## Stress ripple at a blocked via: a signal line at 10 MHz

### Problem

A long metal signal line runs along $x\ge 0$ from a via at $x=0$ that no metal atom can cross. The line is a model system with a uniform cross-section. It carries the current density

$$j(t)=j_0+j_1\cos\omega t ,$$

counted positive when electrons move away from the via, towards $+x$. The line is free of stress at $t=0$.

| Quantity | Value | Status |
|---|---|---|
| frequency $f=\omega/2\pi$ | 10 MHz | given |
| temperature $T$ | 400 K | given |
| mean current density $j_0$ | 5 mA/µm² | given |
| alternating amplitude $j_1$ | 50 mA/µm² | given |
| effective charge number $Z$ (magnitude) | 2 | assumed |
| resistivity $\rho$ | 100 V nm/A | assumed |
| atomic volume $v$ | 0.01 nm³ | assumed |
| effective modulus $B$ | 100 GPa | assumed |
| atomic diffusivity $D$ | 1 nm²/s | assumed |
| critical tensile stress $\sigma_c$ | 500 MPa | assumed |

The electron wind pushes atoms along the electron motion with force $Ze\rho j$. Temperature, $D$ and $B$ are constant in time and independent of stress.

(a) Find the stress ripple at the via in the continuum model.
(b) Check the continuum premise and find the ripple when the line is divided into cells of atomic size.
(c) Find the void nucleation time in the continuum model, and bound the shift that the alternating current causes.

### Solution

**Transport equation.** Let $\sigma$ be the hydrostatic stress, positive in tension. The chemical potential of an atom is $\mu_0-v\sigma$, and the atomic concentration is close to $1/v$. The flux towards $+x$ is therefore

$$J=\frac{D}{v k_BT}\left(v\frac{\partial\sigma}{\partial x}+Ze\rho j\right).$$

Adding atoms to the confined line makes it more compressive: $d\sigma=-Bv\,dC$. With conservation, $\partial C/\partial t=-\partial J/\partial x$, this gives

$$\frac{\partial\sigma}{\partial t}=\kappa\frac{\partial^2\sigma}{\partial x^2},\qquad \kappa=\frac{DBv}{k_BT},\qquad G(t)=\frac{Ze\rho j(t)}{v}.$$

The driving gradient $G$ is uniform in $x$, so it drops out of the bulk equation. It enters through the condition $J=0$ at the via:

$$\left.\frac{\partial\sigma}{\partial x}\right|_{x=0}=-G(t).$$

**Response at the via.** A Laplace transform in time, with variable $p$, zero initial stress and bounded stress at infinity, gives $\hat\sigma(0,p)=\hat G(p)\sqrt{\kappa/p}$. Since $p^{-1/2}$ is the transform of $1/\sqrt{\pi t}$,

$$\sigma(0,t)=\sqrt{\frac{\kappa}{\pi}}\int_0^t\frac{G(t-s)}{\sqrt s}\,ds .$$

Write $G(t)=G_0+G_1\cos\omega t$. The mean part gives

$$\sigma_0(t)=2G_0\sqrt{\frac{\kappa t}{\pi}} .$$

For the alternating part, extend the integral to infinity and subtract the added tail. With $\int_0^\infty e^{-i\omega s}s^{-1/2}ds=\sqrt{\pi/\omega}\,e^{-i\pi/4}$, the result is

$$\sigma_1(t)=G_1\sqrt{\frac{\kappa}{\omega}}\cos\!\left(\omega t-\frac{\pi}{4}\right)-G_1\sqrt{\frac{\kappa}{\pi}}\,R(t),$$

$$R(t)=\int_0^\infty\frac{\cos\omega u}{\sqrt{t+u}}\,du=\frac{1}{\sqrt\pi}\int_0^\infty\frac{\sqrt p\,e^{-pt}}{p^2+\omega^2}\,dp .$$

The last form shows that $R$ is positive and decays to zero. What remains is a ripple of amplitude $G_1\sqrt{\kappa/\omega}$ that lags the drive by one eighth of a period. Inside the line it varies as $e^{-x/\delta}\cos(\omega t-x/\delta-\pi/4)$, with $\delta=\sqrt{2\kappa/\omega}$.

**(a) Continuum ripple.** The energies are $Bv=$ 1.00 × 10⁻¹⁸ J and $k_BT=$ 5.52 × 10⁻²¹ J. Hence

- $\kappa=D\,(Bv)/(k_BT)=$ 181 nm²/s;
- $\omega=2\pi f=$ 6.28 × 10⁷ s⁻¹;
- $G_1=Ze\rho j_1/v=$ 160 MPa/µm;
- $\sqrt{\kappa/\omega}=$ 1.70 pm.

The product $G_1\sqrt{\kappa/\omega}$ is a stress amplitude of 272 Pa.

**(b) Cells of atomic size.** The penetration depth is $\delta=$ 2.40 pm, while the atomic length $a=v^{1/3}$ is 215 pm. Since $\delta<a$, the continuum premise fails for the ripple. Divide the line into cells of length $a$, numbered $n=0,1,2,\dots$ from the via, and apply the same flux law between neighbours. For complex amplitudes $A_n$ of the factor $e^{i\omega t}$,

$$iWA_0=A_1-A_0+G_1a,\qquad iWA_n=A_{n+1}-2A_n+A_{n-1}\quad(n\ge1),$$

with $W=\omega a^2/\kappa$. Set $A_n=A_0(1+g)^{-n}$. The second equation becomes $g^2=iW(1+g)$, and the decaying solution is

$$g=\frac{iW}{2}+\sqrt{iW-\frac{W^2}{4}},\qquad A_0=\frac{G_1a}{g},$$

where the root has a positive real part. Then $|1+g|>1$, so $|g|^2=W|1+g|>W$ and

$$|A_0|<\frac{G_1a}{\sqrt W}=G_1\sqrt{\frac{\kappa}{\omega}} .$$

The continuum amplitude is thus an upper bound on the periodic ripple of the cell model. For $W\to0$, $g/\sqrt{W}\to e^{i\pi/4}$ restores the continuum amplitude and lag. For $W\to\infty$, $g/(iW)\to1$: the amplitude tends to $G_1\kappa/(a\omega)$ and the lag to a quarter period.

The plot below shows the periodic ripple amplitude at the via against frequency in both models, with $T=$ 400 K, $j_1=$ 50 mA/µm² and the assumed material parameters held fixed. The two curves merge well below $W=1$, which lies at $f=$ 621 Hz. Above it the cell amplitude falls more steeply, so the continuum model increasingly overestimates the ripple.

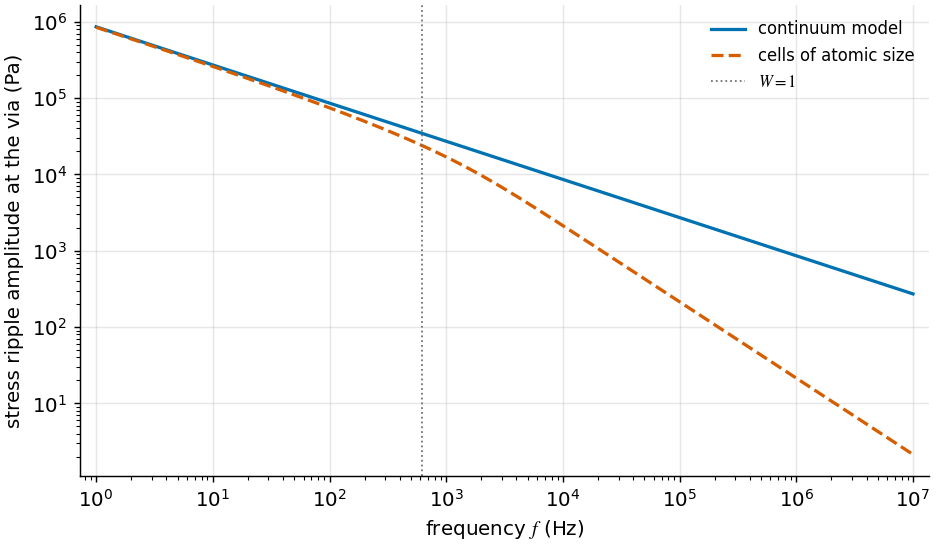

Here $W=$ 1.61 × 10⁴, which gives an amplitude of 2.14 Pa and a lag of 89.996°.

**(c) Nucleation time.** The mean gradient is $G_0=Ze\rho j_0/v=$ 16.0 MPa/µm. Setting $\sigma_0(t_0)=\sigma_c$ gives the nucleation time for the mean current alone:

$$t_0=\frac{\pi\sigma_c^2}{4\kappa G_0^2}.$$

Its value is 4.22 × 10⁶ s, or 48.9 days. The associated diffusion length $\sqrt{\kappa t_0}$ is 27.7 µm, more than a thousand times $a$.

To bound the effect of the ripple, note that $R(t)\le R(0)=\sqrt{\pi/(2\omega)}$. The complete alternating stress, including its starting transient, therefore obeys

$$|\sigma_1(t)|\le b,\qquad b=\left(1+\frac{1}{\sqrt2}\right)G_1\sqrt{\frac{\kappa}{\omega}} .$$

Let $t_1$ be the time at which the total stress first reaches $\sigma_c$. Then $\sigma_0(t_1)$ lies between $\sigma_c-b$ and $\sigma_c+b$. Because $b<\sigma_c$ and $\sigma_0\propto\sqrt t$,

$$\left|\frac{t_1}{t_0}-1\right|\le\frac{2b}{\sigma_c}+\frac{b^2}{\sigma_c^2}.$$

With $b=$ 464 Pa, the right-hand side is 1.86 × 10⁻⁶, so the nucleation time moves by at most 7.85 s.

**Result.** In the continuum model, the mean current sets the nucleation time of this line to within the stated bound, although the alternating amplitude exceeds the mean. The reason is that the mean stress grows as $\sqrt t$, while the alternating stress stays bounded by a value proportional to $\omega^{-1/2}$. The numerical values belong to the model line with its assumed parameters.